# Power, efficiency and constancy of a steady-state heat engine

## Premises and notation

I take an engine with finitely many states $x$ of energy $E_x$, each unchanged by time reversal. It is coupled to a hot bath at $T_h$, a cold bath at $T_c<T_h$ and a load. Its dynamics is a Markov jump process with time-independent rates, in which every state can be reached from every other. I start it in its stationary distribution $p_x$.

I group the jumps into links. A link $\ell$ has a forward jump $x\to y$ with rate $k_\ell^+>0$ and a backward jump $y\to x$ with rate $k_\ell^->0$. Several links may join the same two states, and $y=x$ is allowed. The forward jump takes heat $q_\ell^h$ from the hot bath, gives heat $q_\ell^c$ to the cold bath and delivers work $w_\ell$ to the load. The backward jump reverses all three signs. Every link obeys energy conservation and local detailed balance:

$$q_\ell^h-q_\ell^c-w_\ell=E_y-E_x,\qquad \ln\frac{k_\ell^+}{k_\ell^-}=\frac{q_\ell^c}{k_BT_c}-\frac{q_\ell^h}{k_BT_h}.\tag{1}$$

The stationary fluxes are $\phi_\ell^+=p_xk_\ell^+$ and $\phi_\ell^-=p_yk_\ell^-$. I call $j_\ell=\phi_\ell^+-\phi_\ell^-$ the current of the link and $a_\ell=\phi_\ell^++\phi_\ell^-$ its traffic. The mean of any state function $g$ is constant in time, so

$$\sum_\ell j_\ell\,(g_y-g_x)=0.\tag{2}$$

A counted quantity $X_t$ gains $d_\ell$ at each forward jump on $\ell$ and loses $d_\ell$ at each backward jump, up to time $t$. Its mean rate and its variance rate are

$$J=\sum_\ell d_\ell j_\ell,\qquad \Delta=\lim_{t\to\infty}\frac{\operatorname{Var}X_t}{t}.$$

The choice $d_\ell=w_\ell$ counts the work $W$ and gives the power $P$ and the variance rate $\Delta_P$. The smaller $\Delta_P$ is at a given power, the more constant the output. The choices $q_\ell^h$ and $q_\ell^c$ give the heat currents $J_h$ and $J_c$. I write $\eta=P/J_h$ and $\eta_C=1-T_c/T_h$, and I consider engines with $P>0$.

## Problem 1. Entropy production from power and efficiency

*Express the entropy production rate in units of $k_B$, $\sigma=\sum_\ell j_\ell\ln(\phi_\ell^+/\phi_\ell^-)$, through $P$ and $\eta$.*

**Solution.** I split the logarithm into $\ln(k_\ell^+/k_\ell^-)$ and $\ln p_x-\ln p_y$. The second part drops out of the sum by (2). The energy difference in (1) drops out in the same way, which leaves

$$\sigma=\frac{J_c}{k_BT_c}-\frac{J_h}{k_BT_h},\qquad P=J_h-J_c.$$

Eliminating $J_c$ gives $k_BT_c\,\sigma=\eta_CJ_h-P$.

Each term in the definition of $\sigma$ is a product of two factors of the same sign. Since $P>0$ requires some $j_\ell\neq0$, I have $\sigma>0$. It follows that $J_h>0$ and $0<\eta<\eta_C$. With $J_h=P/\eta$,

$$\sigma=\frac{P\,(\eta_C-\eta)}{\eta\,k_BT_c}.\tag{3}$$

At fixed power, an approach to the Carnot efficiency therefore means $\sigma\to0$.

## Problem 2. A current costs entropy

*Show that every counted quantity obeys*

$$J^2\le\Theta\,\sigma,\qquad \Theta=\frac12\sum_\ell a_\ell d_\ell^2.\tag{4}$$

**Solution.** I put $r_\ell=j_\ell/a_\ell$, which lies between $-1$ and $1$. Then

$$\ln\frac{\phi_\ell^+}{\phi_\ell^-}=\ln\frac{1+r_\ell}{1-r_\ell}=2\operatorname{artanh}r_\ell.$$

The function $\operatorname{artanh}r$ vanishes at $r=0$ and has slope $1/(1-r^2)\ge1$, so $r\operatorname{artanh}r\ge r^2$. Summing over links,

$$\sigma=2\sum_\ell a_\ell\,r_\ell\operatorname{artanh}r_\ell\ge2\sum_\ell\frac{j_\ell^2}{a_\ell}.$$

Now I write $d_\ell j_\ell=(d_\ell\sqrt{a_\ell})(j_\ell/\sqrt{a_\ell})$ and apply the Cauchy–Schwarz inequality:

$$J^2\le\Big(\sum_\ell a_\ell d_\ell^2\Big)\Big(\sum_\ell\frac{j_\ell^2}{a_\ell}\Big)\le2\Theta\cdot\frac{\sigma}{2}.$$

This is (4). The coefficient $\Theta$ is a weighted activity. If $\mathcal A=\sum_\ell a_\ell$ is the mean number of jumps per unit time and $|d_\ell|\le d_{\max}$, then $\Theta\le d_{\max}^2\mathcal A/2$.

## Problem 3. From activity to fluctuations

*Write $\Delta$ as a sum over links, and deduce the thermodynamic uncertainty relation.*

**Solution.** Let $v(x)$ be the drift of $X_t$ in state $x$, that is, the sum of rate times increment over all jumps out of $x$. Its stationary mean is $J$. I remove the dependence of this drift on the state by adding a state function to the count.

Let $(\mathcal Lg)(x)$ be the sum of rate times change of $g$ over all jumps out of $x$. Because every state can be reached from every other, the left null space of the matrix $\mathcal L$ is spanned by $p$. Its range therefore consists of the functions with zero stationary mean, and the equation

$$\mathcal Lg=J-v$$

has a solution. With it I define new increments and their count,

$$\tilde d_\ell=d_\ell+g_y-g_x,\qquad \tilde X_t=X_t+g_{x(t)}-g_{x(0)}.$$

The drift of $\tilde X_t$ is $v+\mathcal Lg=J$ in every state. Each increment of $\tilde X_t-Jt$ thus has zero mean whatever the past, so increments over disjoint intervals are uncorrelated and their variances add. An interval $dt$ contributes $\sum_\ell a_\ell\tilde d_\ell^{\,2}\,dt$ to first order in $dt$, and hence $\operatorname{Var}\tilde X_t=t\sum_\ell a_\ell\tilde d_\ell^{\,2}$.

The standard deviations of $X_t$ and $\tilde X_t$ differ by at most $\max g-\min g$, which does not grow with time. The two counts therefore have the same variance rate:

$$\Delta=\sum_\ell a_\ell\,\tilde d_\ell^{\,2}.\tag{5}$$

Inequality (4) holds for any increments, so I apply it to $\tilde d_\ell$. The mean rate is still $J$, by (2), and the weighted activity is $\Delta/2$, by (5). The result is the uncertainty relation

$$J^2\le\frac12\,\Delta\,\sigma.\tag{6}$$

## Problem 4. The two trade-offs

*Combine (3) with (6) and with (4). Find what an engine needs in order to approach $\eta_C$ at finite power.*

**Solution.** I apply (6) to the work and insert (3). One factor of $P$ cancels in $P^2/(\Delta_P\sigma)$, and I obtain the trade-off between power, efficiency and constancy:

$$\boxed{\;\mathcal C\equiv\frac{P^2}{\Delta_P\,\sigma}=\frac{P\,\eta\,k_BT_c}{(\eta_C-\eta)\,\Delta_P}\le\frac12\;}\tag{7}$$

Solved for the efficiency, it reads

$$\eta\le\frac{\eta_C}{1+2Pk_BT_c/\Delta_P}.$$

The mean and the variance of the output thus limit the efficiency without any knowledge of the heat currents.

Next I apply (4) to the heat taken from the hot bath, with $\Theta_h=\frac12\sum_\ell a_\ell(q_\ell^h)^2$. The left side is $P^2/\eta^2$, and (3) gives the companion bound

$$\boxed{\;P\le\frac{\Theta_h\,\eta\,(\eta_C-\eta)}{k_BT_c}\;}\tag{8}$$

I denote the ratio of its left side to its right side by $\mathcal R=J_h^2/(\Theta_h\sigma)\le1$. By (6), the bound also holds with $\Theta_h$ replaced by $\Delta_h/2$, where $\Delta_h$ is the variance rate of the heat taken from the hot bath. I call the corresponding ratio $\mathcal R'=2J_h^2/(\Delta_h\sigma)\le1$.

Now I consider a family of engines between the same two baths, with $P\ge P_0>0$ and $\eta\to\eta_C$. Every member obeys both bounds:

$$\Delta_P\ge\frac{2k_BT_cP_0\,\eta}{\eta_C-\eta},\qquad \Theta_h\ge\frac{k_BT_cP_0}{\eta\,(\eta_C-\eta)}.$$

The power fluctuations and the weighted activity must both diverge, at least as fast as $1/(\eta_C-\eta)$. If the heat per jump stays bounded, the activity $\mathcal A$ must diverge as well. Conversely, if either $\Delta_P$ or $\Theta_h$ stays bounded, the power vanishes at least linearly in $\eta_C-\eta$. These conclusions rest on the premises of the first section and hold for any temperature difference.

## Problem 5. A hopping chain

*Spinless electrons hop along $N$ sites of equal energy $\varepsilon>0$, with occupations $n_i=0$ or $1$. An electron jumps to an empty neighbouring site at rate $\Gamma$. Site 1 is coupled to a hot electrode of electrochemical potential $0$, and site $N$ to a cold electrode of electrochemical potential $eV>0$, where $e$ is the elementary charge. An electrode fills its empty site at rate $\Gamma f$ and empties its filled site at rate $\Gamma(1-f)$, with $f$ equal to*

$$f_h=\frac1{e^{\varepsilon/k_BT_h}+1}\quad\text{or}\quad f_c=\frac1{e^{(\varepsilon-eV)/k_BT_c}+1}.$$

*Find the quantities that enter (7) and (8).*

**Solution.** I number the bonds $b=0,\dots,N$ from the hot side and take forward to mean towards the cold side. Entry across bond 0 has $q^h=\varepsilon$. Exit across bond $N$ has $q^c=\varepsilon-eV$ and $w=eV$. All other heat and work increments vanish, and the stated rates then satisfy (1).

With the convention $n_0=f_h$ and $n_{N+1}=f_c$, the drift of the electron count across bond $b$ is

$$\Gamma\,[\,n_b(1-n_{b+1})-n_{b+1}(1-n_b)\,]=\Gamma\,(n_b-n_{b+1}).$$

The sum over all bonds telescopes to $\Gamma(f_h-f_c)$, whatever the configuration.

I count electrons at bond $N$ and add the state function $g=\sum_{i=1}^N i\,n_i/(N+1)$. This makes $\tilde d=1/(N+1)$ on every bond. The new count has a drift independent of the state, so $g$ solves the equation of Problem 3. The mean electron current $\nu$ and its variance rate are

$$\nu=\frac{\Gamma\,(f_h-f_c)}{N+1},\qquad \Delta_n=\frac1{(N+1)^2}\sum_{b=0}^Na_b,\tag{9}$$

where $a_b$ is the total traffic across bond $b$. The count at bond 0 differs from the count at bond $N$ by the change of $\sum_in_i$, so it has the same $\nu$ and $\Delta_n$. Therefore

$$P=eV\nu,\quad J_h=\varepsilon\nu,\quad \Delta_P=(eV)^2\Delta_n,\quad \Theta_h=\tfrac12\varepsilon^2a_0.\tag{10}$$

The efficiency is $\eta=eV/\varepsilon$. Equation (3) becomes $\sigma=\nu\mathcal F$, with the affinity

$$\mathcal F=\frac{\varepsilon-eV}{k_BT_c}-\frac{\varepsilon}{k_BT_h}=\frac{\varepsilon\,(\eta_C-\eta)}{k_BT_c}.$$

The current has the sign of $\mathcal F$, so the chain is an engine for $0<eV<\eta_C\varepsilon$.

For $N=1$, equality of the mean currents across the two bonds fixes the mean occupation at $\rho=(f_h+f_c)/2$. Then $a_0=\Gamma[f_h(1-\rho)+(1-f_h)\rho]$, and $a_1$ is the same expression with $f_c$ in place of $f_h$. Their sum is $4\Gamma\rho(1-\rho)$, so $\Delta_n=\Gamma\rho(1-\rho)$ and

$$\mathcal C=\frac{f_h-f_c}{2\rho(1-\rho)\,\mathcal F},\qquad \mathcal R=\frac{\Gamma\,(f_h-f_c)}{a_0\,\mathcal F}.$$

I take baths at 600 K and 300 K, an assumed level $\varepsilon$ = 100 meV and a load with $eV$ = 25 meV. This single-site engine has $\eta$ = 0.250 against $\eta_C$ = 0.500. It gives $\mathcal C$ = 0.472 and $\mathcal R$ = 0.398, both within their bounds.

## Problem 6. Linear response with a lattice heat leak

*Put $M$ independent chains in parallel with a lattice heat conductance $K$. Set $T_c=T$ and $T_h=T+\delta T$. Find $\mathcal C$, $\mathcal R$ and $\mathcal R'$ in the limit $\delta T\to0$, with $\varepsilon$ and $V/\delta T$ held fixed.*

**Solution.** I keep the leading order of each quantity, so that $\eta_C=\delta T/T$. Let $f=1/(e^{\varepsilon/k_BT}+1)$. To first order, $f_h-f_c=f(1-f)\mathcal F$ and $\mathcal F=\varepsilon\,\delta T/(k_BT^2)-eV/(k_BT)$. By (9), the magnitude $I=Me\nu$ of the electric current is

$$I=G\,(s\,\delta T-V),\qquad G=\frac{Me^2\,\Gamma f(1-f)}{(N+1)\,k_BT},\qquad s=\frac{\varepsilon}{eT}.\tag{11}$$

The current stops at $V=s\,\delta T$, with the hot electrode at the higher electric potential. I define the Seebeck coefficient $S$ as minus the open-circuit potential difference, hot minus cold, divided by $\delta T$. This gives $S=-s$.

To keep the leak within the premises, I attach to every state a link that leaves the state unchanged and carries a quantum $\hbar\omega$ from the hot to the cold bath. Its rates $k^\pm$ are the same in every state and equal $k_0$ in equilibrium. By (1), $k^+-k^-=k_0\hbar\omega\,\delta T/(k_BT^2)$, so its heat current is $K\delta T$ with $K=k_0(\hbar\omega)^2/(k_BT^2)$. It adds $k_BT^2K$ to $\Theta_h$ and $2k_BT^2K$ to $\Delta_h$. It carries no work and leaves $P$ and $\Delta_P$ unchanged.

I introduce the load parameter $u$, with $0<u<1$, and the figure of merit $z$:

$$u=\frac{V}{s\,\delta T},\qquad z=\frac{Gs^2T}{K}.$$

From $P=IV$, $J_h=sTI+K\delta T$ and (3), I find

$$P=Gs^2\delta T^2\,u(1-u),\qquad \frac{\eta}{\eta_C}=\frac{z\,u(1-u)}{1+z(1-u)},\qquad \sigma=\frac{K\,\delta T^2}{k_BT^2}\,[\,1+z(1-u)^2\,].\tag{12}$$

At leading order the traffic takes its equilibrium value. In equilibrium the sites are independently occupied with probability $f$, since this distribution balances every link. Each bond then has $a_b=2\Gamma f(1-f)$, and (9) gives $M\Delta_n=2k_BTG/e^2$. With (10) and the leak,

$$\Delta_P=2k_BTGV^2,\qquad \Theta_h=k_BT^2K\,[\,1+(N+1)z\,],\qquad \Delta_h=2k_BT^2K\,(1+z).\tag{13}$$

Inserting (12) and (13) into the three ratios,

$$\mathcal C=\frac12\,\frac{z(1-u)^2}{1+z(1-u)^2},\qquad \mathcal R=\frac{[\,1+z(1-u)\,]^2}{[\,1+(N+1)z\,]\,[\,1+z(1-u)^2\,]},\tag{14}$$

$$\mathcal R'=1-\frac{z\,u^2}{(1+z)\,[\,1+z(1-u)^2\,]}.$$

In the bracket of $\sigma$ in (12), the term 1 belongs to the leak and the term $z(1-u)^2$ to the hopping electrons. So $2\mathcal C$ is the share of the entropy production that is due to hopping.

The ratio $\mathcal R$ falls with chain length at fixed $z$. The reason is that $\Theta_h$ counts every crossing of the hot contact, and its electronic part is $N+1$ times that of $\Delta_h/2$.

## Problem 7. Approaching the Carnot efficiency

*Within linear response, find the highest efficiency at given $z$. Then remove the leak and let $\eta\to\eta_C$ at fixed power.*

**Solution.** The derivative of the efficiency in (12) vanishes where $1-2(1-u)-z(1-u)^2=0$. With $m=\sqrt{1+z}$, the root in the engine range and the maximum are

$$u=\frac{m}{m+1},\qquad \frac{\eta_{\max}}{\eta_C}=\frac{m-1}{m+1}.$$

An approach to $\eta_C$ therefore requires $z\to\infty$.

For $K=0$ the efficiency is $\eta=u\eta_C$, and (14) gives $\mathcal C=1/2$ at every load. The constant in (7) can thus not be lowered. To hold $P$ fixed as $u\to1$, I must raise the conductance as $G=P/[s^2\delta T^2u(1-u)]$, through the hopping rate or the number of chains. Then (13) gives

$$\Delta_P=2k_BT\,P\,\frac{u}{1-u},\qquad \Theta_h=\frac{(N+1)\,k_BT\,P}{\eta_C^2\,u(1-u)}.\tag{15}$$

Both diverge as $1/(\eta_C-\eta)$, which is the slowest growth that Problem 4 allows.

## Problem 8. A hopping thermoelectric leg

*A model leg works in linear response at $T$ = 300 K with $\delta T$ = 3 K. Assume a Seebeck coefficient of magnitude $s$ = 0.2 mV/K, a hopping rate $\Gamma$ = 10¹³ s⁻¹, and a spacing $\lambda$ = 1 nm along and between the chains. Assume also a length $L$ = 100 nm and a square cross-section $A$ of side 1000 nm. For the leak, use the lattice thermal conductivity of Bi₂Te₃ at this temperature, $\kappa$ = 1.6 W/(m K) (compiled value, Toher 2017). Evaluate the trade-offs, and find the cost of running at $\eta/\eta_C$ = 0.9 with the leak removed.*

**Solution.** The electronic parameters are assumed, so the results belong to the model and not to Bi₂Te₃.

The Seebeck coefficient places the level at $\varepsilon=esT$ = 60 meV, where $f$ = 0.0894. There are $M=A/\lambda^2$ = 1.00 × 10⁶ chains, each with $N+1=L/\lambda$ = 100 bonds. Equation (11) gives $G$ = 0.0505 S, and the leak is $K=\kappa A/L$ = 1.60 × 10⁻⁵ W/K. Hence $z$ = 0.0378. The open-circuit voltage is 0.600 mV and $\eta_C$ = 0.0100.

Equations (12) to (14) give the following values at three loads.

| $u$ | $P$ (nW) | $\eta/\eta_C$ | $\Delta_P$ (J²/s) | $\mathcal C$ | $\mathcal R$ |
|---|---|---|---|---|---|
| 1/4 | 3.41 | 0.00690 | 9.40 × 10⁻³⁰ | 0.0104 | 0.216 |
| 1/2 | 4.54 | 0.00928 | 3.76 × 10⁻²⁹ | 0.00469 | 0.215 |
| 3/4 | 3.41 | 0.00703 | 8.46 × 10⁻²⁹ | 0.00118 | 0.212 |

The first and last rows deliver the same power. The last has nine times the variance rate, because each electron carries three times the work while the current noise is unchanged. The highest efficiency at any load is $\eta_{\max}/\eta_C$ = 0.00929.

I now work at maximum power, $u=1/2$, where $\sigma$ = 1.17 × 10¹⁴ s⁻¹. At long times the relative variance $\operatorname{Var}W/\langle W\rangle^2$ falls as $\tau/t$, with $\tau=\Delta_P/P^2$ = 1.82 × 10⁻¹² s. The uncertainty relation requires $\tau\ge2/\sigma$ = 1.71 × 10⁻¹⁴ s.

At this efficiency and variance rate, (7) limits the power to $P/(2\mathcal C)$ = 485 nW. The companion bound (8) is tighter here and limits it to $P/\mathcal R$ = 21.1 nW. With $\Delta_h/2$ in place of $\Theta_h$, the ratio is $\mathcal R'$ = 0.991 and the limit drops to 4.58 nW, against the delivered 4.54 nW.

The slack in (7) comes from the leak, since hopping accounts for 0.937 per cent of the entropy production. At maximum power $\mathcal C=z/[2(4+z)]$, so reaching half of the bound takes $z=4$. With the same electronic parameters, that requires $\kappa$ = 0.0151 W/(m K).

How close does each bound come to equality as the leak is reduced? The plot shows $2\mathcal C$, $\mathcal R$ and $\mathcal R'$, each of which is at most 1, against $z$ at maximum power, $u=1/2$, for chains of $N+1$ = 100 bonds. With growing $z$, $2\mathcal C$ rises towards 1 and $\mathcal R$ falls from 1 towards $1/(N+1)$, so (8) is tighter than (7) only for a strong leak, as in the model leg, while $\mathcal R'$ stays close to 1 throughout.

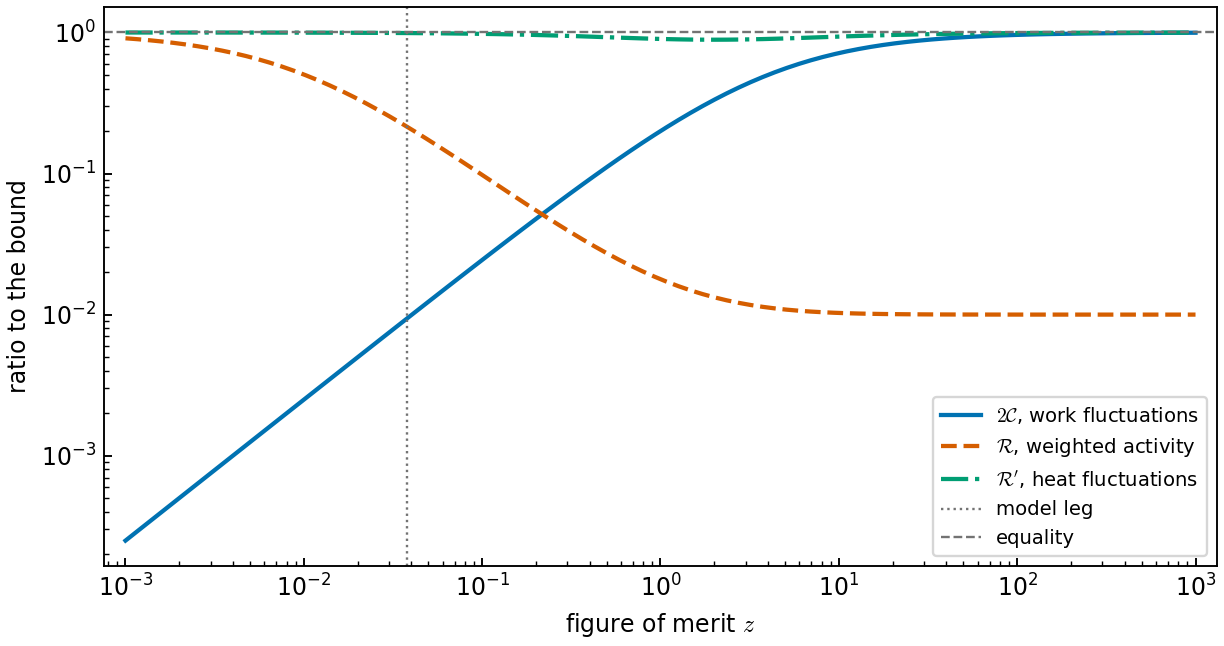

Removing the leak at $u=1/2$ keeps $P$ and $\Delta_P$, raises the efficiency to $\eta_C/2$ and turns (7) into an equality. To reach $\eta/\eta_C$ = 0.9 at the same power and chain length, I must then multiply $G$, and with it $\Theta_h$, by 2.78. By (15), the variance rate of the work rises by a factor of 9.0, to $\Delta_P$ = 3.39 × 10⁻²⁸ J²/s.